# Coarsening and ageing of the Glauber chain at zero temperature

## Premises

I work with the $q$-state Potts chain, which contains Glauber's Ising chain as the case $q=2$. Each site $j$ of an infinite chain carries a state $S_j\in\{1,\dots,q\}$, and the energy is

$$H=-J\sum_j\delta_{S_j,S_{j+1}},\qquad J>0 .$$

I measure lengths in lattice spacings and the temperature $T$ in energy units. My premises are these.

1. Each site is updated at the ticks of its own Poisson clock of rate $\alpha$. It then takes the state $a$ with the heat-bath probability, proportional to $\exp[(J/T)(\delta_{a,S_{j-1}}+\delta_{a,S_{j+1}})]$.
2. At $t=0$ the states are independent and uniformly distributed.
3. For $t>0$ I take $J/T\to\infty$ at fixed $q$. By $q=\infty$ I mean the limit $q\to\infty$ taken afterwards.
4. A probing field $h$ enters the same heat-bath rule, and I keep the first order in $b=h/T$.

Angle brackets average over the initial states and the updates. Without the field, these averages are invariant under translations, reflections and permutations of the $q$ states.

As $J/T\to\infty$, the states of largest weight take all the probability. If the two neighbours agree, the updated site adopts their state; if they differ, it adopts either with probability $1/2$. In both cases I can say that the site copies a neighbour chosen by a fair coin.

I fix one state $a$ and define $\eta_j=\delta_{S_j,a}$, which has mean $1/q$ and variance $v=(q-1)/q^2$. The probability that an update leaves site $j$ in the state $a$ is

$$p_j=\tfrac12(\eta_{j-1}+\eta_{j+1}).\tag{1}$$

For $q=2$ I put $\sigma_j=2\eta_j-1$. The spin flips at the rate $\alpha p_j$ if $\sigma_j=-1$ and $\alpha(1-p_j)$ if $\sigma_j=+1$. The two cases combine into Glauber's zero-temperature rate,

$$w_j=\frac{\alpha}{2}\Big[1-\tfrac12\sigma_j(\sigma_{j-1}+\sigma_{j+1})\Big].$$

## The propagator

An update changes $\eta_j$ on average by $p_j-\eta_j$. With $m_j=\eta_j-1/q$ and $\Delta f_j=f_{j+1}+f_{j-1}-2f_j$, equation (1) gives, for any starting configuration,

$$\frac{d\langle m_j\rangle}{dt}=\frac{\alpha}{2}\,\Delta\langle m_j\rangle .\tag{2}$$

Since $\Delta$ is a bounded operator on bounded sequences, the bounded solution is unique. The Fourier mode $e^{ikj}$ decays at the rate $\alpha(1-\cos k)$, so the propagator over a distance $n$ and a time $\tau$ is

$$G_n(\tau)=\int_{-\pi}^{\pi}\frac{dk}{2\pi}\,e^{ikn-\alpha\tau(1-\cos k)}=e^{-\alpha\tau}I_n(\alpha\tau),\tag{3}$$

where I have used the integral representation of the modified Bessel function $I_n$. The propagator is even in $n$. Because the Fourier factors multiply, it obeys the composition rule $\sum_l G_{n-l}(\tau)G_l(\tau')=G_n(\tau+\tau')$. At fixed $n$ the large-argument expansion of $I_n$ gives

$$G_n(\tau)=\frac{1}{\sqrt{2\pi\alpha\tau}}\Big[1-\frac{4n^2-1}{8\alpha\tau}+O\big((\alpha\tau)^{-2}\big)\Big].\tag{4}$$

## Equal-time correlations and the wall density

I define $C_n(t)=\langle m_j(t)m_{j+n}(t)\rangle/v$, so that $C_0=1$ and $C_{-n}=C_n$. Premise 2 gives $C_n(0)=\delta_{n0}$. Two different sites have independent clocks, so each factor of the product contributes one term of the form (2):

$$\frac{dC_n}{dt}=\alpha\,\Delta C_n\qquad(n\neq0).\tag{5}$$

For $n\ge1$ the function $u_n=1-C_n$ obeys the same equation, with $u_0=0$ and $u_n(0)=1$. I meet the boundary condition by extending $u_n$ to an odd function of $n$, a symmetry that the evolution preserves. The coefficient in (5) is twice that in (2), so the propagator is $G_n(2t)$ and

$$u_n(t)=\sum_{l\ge1}\big[G_{n-l}(2t)-G_{n+l}(2t)\big]=\sum_{l=-n}^{n-1}G_l(2t).$$

In the last step the first sum covers the indices up to $n-1$, and the second, by evenness, removes those up to $-n-1$. The two cases I need are

$$u_1(t)=e^{-2\alpha t}\big[I_0+I_1\big]\simeq\frac{1}{\sqrt{\pi\alpha t}},\qquad u_2(t)=e^{-2\alpha t}\big[I_0+2I_1+I_2\big]\simeq\frac{2}{\sqrt{\pi\alpha t}},\tag{6}$$

where the Bessel functions have the argument $2\alpha t$, and $\simeq$ marks the leading term from (4).

Summing $\langle\eta_j\eta_{j+n}\rangle=1/q^2+vC_n$ over the $q$ choices of $a$, I find that two sites share a state with probability

$$P_n=\frac1q+\Big(1-\frac1q\Big)C_n .\tag{7}$$

A wall is a bond between unequal states, so the wall density is $1-P_1$:

$$\rho_q(t)=\Big(1-\frac1q\Big)e^{-2\alpha t}\big[I_0(2\alpha t)+I_1(2\alpha t)\big]\simeq\frac{1-1/q}{\sqrt{\pi\alpha t}}.\tag{8}$$

For the Glauber chain this reads

$$\boxed{\rho_2(t)=\tfrac12e^{-2\alpha t}\big[I_0(2\alpha t)+I_1(2\alpha t)\big]\simeq(4\pi\alpha t)^{-1/2}.}$$

The mean domain length $L=1/\rho_q$ therefore grows as $t^{1/z}$ with the dynamic exponent $z=2$.

## Annihilation and coalescence

An update of a site next to a single wall moves that wall with probability $1/2$, so walls hop at the rate $\alpha/2$ in each direction. An update of a one-site domain removes that domain. Its two walls annihilate if the outer states agree, and coalesce into one wall if they differ.

To find the odds, I trace each site backwards through the copying events to an ancestor at $t=0$. These lines of descent are fixed by the clocks and coins, independently of the initial states. They move by single steps, one at a time, and stay together once they meet, so they cannot cross. Sites with a common ancestor have equal states, and sites with different ancestors have independent states. Hence $u_n$ is the probability that two sites a distance $n$ apart have different ancestors.

Because the lines do not cross, the ancestors of $j-1$ and $j+1$ differ when at least one of the pairs $(j-1,j)$ and $(j,j+1)$ has different ancestors, and coincide otherwise. By inclusion and exclusion, all three ancestors differ with probability $2u_1-u_2$. Given this, the middle state differs from both outer ones with probability $(1-1/q)^2$, and the outer states are then independent and uniform over the remaining $q-1$ values. Walls thus annihilate with probability $1/(q-1)$ and coalesce with probability $(q-2)/(q-1)$.

The rate of encounters per site is

$$\Gamma=\alpha\Big(1-\frac1q\Big)^2(2u_1-u_2)=-\Big(1-\frac1q\Big)^2\frac{du_1}{dt},\tag{9}$$

where the second form follows from (5) at $n=1$. An encounter removes on average $2/(q-1)+(q-2)/(q-1)=q/(q-1)$ walls. This gives $d\rho_q/dt=(1-1/q)\,du_1/dt$, in agreement with (8).

## The autocorrelation

For $t\ge s$ I define $C(t,s)=\langle m_0(t)m_0(s)\rangle/v$, which for $q=2$ is $\langle\sigma_0(t)\sigma_0(s)\rangle$. By the Markov property and (2), the mean of $m_0(t)$ given the configuration at time $s$ is $\sum_nG_n(t-s)\,m_n(s)$. Multiplying by $m_0(s)$ and averaging, I get

$$C(t,s)=\sum_nG_n(t-s)\,C_n(s).\tag{10}$$

To do the sum, I extend (5) to $n=0$. There $dC_0/dt=0$ while $\Delta C_0=-2u_1$, so for all $n$

$$\frac{dC_n}{dt}=\alpha\,\Delta C_n+2\alpha\,u_1(t)\,\delta_{n0}.$$

The source is known from (6), and Duhamel's formula gives

$$C_n(s)=G_n(2s)+2\alpha\int_0^s dr\,u_1(r)\,G_n(2s-2r).$$

I insert this in (10) and apply the composition rule:

$$C(t,s)=G_0(t+s)+2\alpha\int_0^s dr\,u_1(r)\,G_0(t+s-2r).\tag{11}$$

Now I take the scaling limit, $\alpha s\to\infty$ at fixed $x=t/s>1$. The first term vanishes as $(\alpha s)^{-1/2}$. The functions $\sqrt{\alpha r}\,u_1(r)$ and $\sqrt{\alpha\tau}\,G_0(\tau)$ are continuous and have finite limits, so they are bounded. In the variable $y=r/s$ the integrand is then bounded by a constant times $[y(1+x-2y)]^{-1/2}$, which is integrable on $0<y<1$. Dominated convergence lets me insert the leading terms of (4) and (6):

$$C(t,s)\simeq\frac{\sqrt2}{\pi}\int_0^s\frac{dr}{\sqrt{r\,(t+s-2r)}}.$$

The substitution $r=\tfrac12(t+s)\sin^2\theta$ turns the integrand into $\sqrt2\,d\theta$, with $\sin^2\theta=2s/(t+s)$ at the upper limit. Therefore

$$\boxed{C(t,s)\simeq\frac2\pi\arcsin\sqrt{\frac{2s}{t+s}}.}\tag{12}$$

This depends on the times through $t/s$, so the time needed to decorrelate grows in proportion to the age $s$: the chain ages. For $t\gg s$, (12) becomes $(2/\pi)\sqrt{2s/t}$, which is proportional to $L(s)/L(t)$.

## The response

I add the term $-h(t)\,\eta_0$ to the energy and define

$$R(t,s)=\frac1v\,\frac{\delta\langle\eta_0(t)\rangle}{\delta h(s)}\bigg|_{h=0}.$$

For $q=2$ we have $v=1/4$ and the field conjugate to $\sigma_0$ is $h/2$, so $R$ is the response of the spin to its own field.

The field multiplies the heat-bath weight of the state $a$ at site 0 by $e^b$. The probability (1) becomes

$$\frac{p_0e^b}{p_0e^b+1-p_0}=p_0+b\,p_0(1-p_0)+O(b^2).$$

The product $p_0(1-p_0)$ is $1/4$ if $\eta_{-1}\ne\eta_1$ and zero otherwise, so it equals $(\eta_{-1}-\eta_1)^2/4$. To first order in $b$ I may average it without the field, which gives $2v(1-C_2)/4=vu_2/2$. Equation (2) thus gains a source:

$$\frac{d\langle m_j\rangle}{dt}=\frac\alpha2\,\Delta\langle m_j\rangle+\frac\alpha2\,v\,u_2(t)\,b(t)\,\delta_{j0}.$$

I propagate the source with (3), differentiate with respect to $b(s)=h(s)/T$, and then use (4) and (6):

$$TR(t,s)=\frac\alpha2\,u_2(s)\,G_0(t-s)\simeq\frac{1}{\pi\sqrt{2s(t-s)}}.\tag{13}$$

The product $TR$ is finite at zero temperature.

## The fluctuation-dissipation ratio

I define

$$X(t,s)=\frac{TR(t,s)}{\partial_sC(t,s)},\tag{14}$$

so that the fluctuation-dissipation theorem of an equilibrium state reads $X=1$. Differentiating (11), with a dot for the derivative of $G_0$, I find

$$\partial_sC=\dot G_0(t+s)+2\alpha\,u_1(s)\,G_0(t-s)+2\alpha\int_0^s dr\,u_1(r)\,\dot G_0(t+s-2r).\tag{15}$$

By (2) and (4), $\dot G_0=\alpha(G_1-G_0)\simeq-\tfrac12(2\pi\alpha)^{-1/2}\tau^{-3/2}$. In the scaling limit the first term of (15) is of order $s^{-3/2}$ and drops out against the other two, which are of order $1/s$. The argument $t+s-2r$ is at least $t-s$, so dominated convergence applies again:

$$\partial_sC\simeq\frac{2}{\pi\sqrt{2s(t-s)}}-\frac{1}{\sqrt2\,\pi}\int_0^s\frac{dr}{\sqrt r\,(t+s-2r)^{3/2}}.$$

The integrand has the antiderivative $2\sqrt r\big/\big[(t+s)\sqrt{t+s-2r}\,\big]$. The second term is therefore $-s/(t+s)$ times the first, and

$$\partial_sC\simeq\frac{2}{\pi\sqrt{2s(t-s)}}\,\frac{t}{t+s},\tag{16}$$

which is also the derivative of (12). Dividing (13) by (16) gives

$$\boxed{X(t,s)\simeq\frac{t+s}{2t}.}\tag{17}$$

The ratio falls from 1 as $t/s\to1$ to $X_\infty=1/2$ as $t/s\to\infty$.

I can also take $t\to\infty$ first, at fixed $s$. The terms of (15) that contain $\dot G_0$ then decay as $t^{-3/2}$ and the middle term as $t^{-1/2}$, so

$$\lim_{t\to\infty}X(t,s)=\frac{u_2(s)}{4u_1(s)}.$$

By (6) this tends to $1/2$ as $\alpha s\to\infty$, so both orders of the limits give the same $X_\infty$.

The time ratio $t/s$ runs along the logarithmic axis of the figure, where I compare the scaling form (17) with $X$ from the Bessel-function forms (13) and (15) at the fixed ages $\alpha s$ = 1, 3 and 10. At each age the ratio falls towards $u_2(s)/[4u_1(s)]$, which lies below $1/2$: it is 0.397 for $\alpha s=1$ and 0.488 for $\alpha s$ = 10. As the age grows, the curves approach the scaling form.

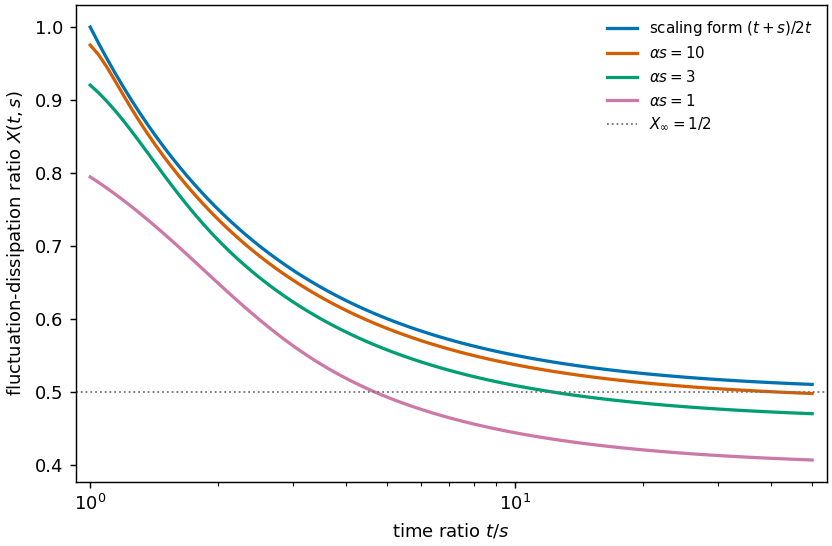

The Bessel-function forms (8), (11), (13) and (15) hold for all $t>s>0$ under premises 1 to 4. The scaling forms need in addition $\alpha s\to\infty$ at fixed $t/s>1$. The number $q$ has cancelled from $C$, $TR$ and $X$, so these three functions are the same whether the walls annihilate, coalesce or do both.

## Illustration: $q=3$ and $q=\infty$

I take a waiting time with $\alpha s$ = 10 and an observation time with $\alpha t$ = 40. For $q=3$ an encounter of walls is an annihilation or a coalescence with equal probability; for $q=\infty$ it is a coalescence.

Integrating (9), I find $(1-1/q)^2[u_1(s)-u_1(t)]$ encounters per site between the two times. The argument that led to (7) gives the probability that a site has the same state at both times as $1/q+(1-1/q)\,C(t,s)$, which I evaluate with (11).

| Quantity | $q=3$ | $q=\infty$ |
|---|---|---|
| $\rho_q(s)$, Bessel form of (8) | 0.1182 | 0.1773 |
| $\rho_q(s)$, leading term | 0.1189 | 0.1784 |
| $\rho_q(t)$, Bessel form of (8) | 0.05938 | 0.08907 |
| $\rho_q(t)$, leading term | 0.05947 | 0.08921 |
| Mean domain length at $t$ | 16.8 | 11.2 |
| Annihilations per site from $s$ to $t$ | 0.0196 | 0 |
| Coalescences per site from $s$ to $t$ | 0.0196 | 0.0882 |
| Probability of the same state at $s$ and $t$ | 0.626 | 0.439 |

For both chains, (11) gives $C$ = 0.4392, against 0.4359 from the arcsine law (12). Equations (13) and (15) give $TR/\alpha$ = 0.0126 and $\partial_sC/\alpha$ = 0.0207. Their ratio is $X$ = 0.612, which lies 2.2 per cent below the value 0.625 of the scaling form (17). The two chains thus have different wall densities and lose their walls in different ways, while in both the response is the same fraction, 0.612, of what the equilibrium theorem would assign to their correlation.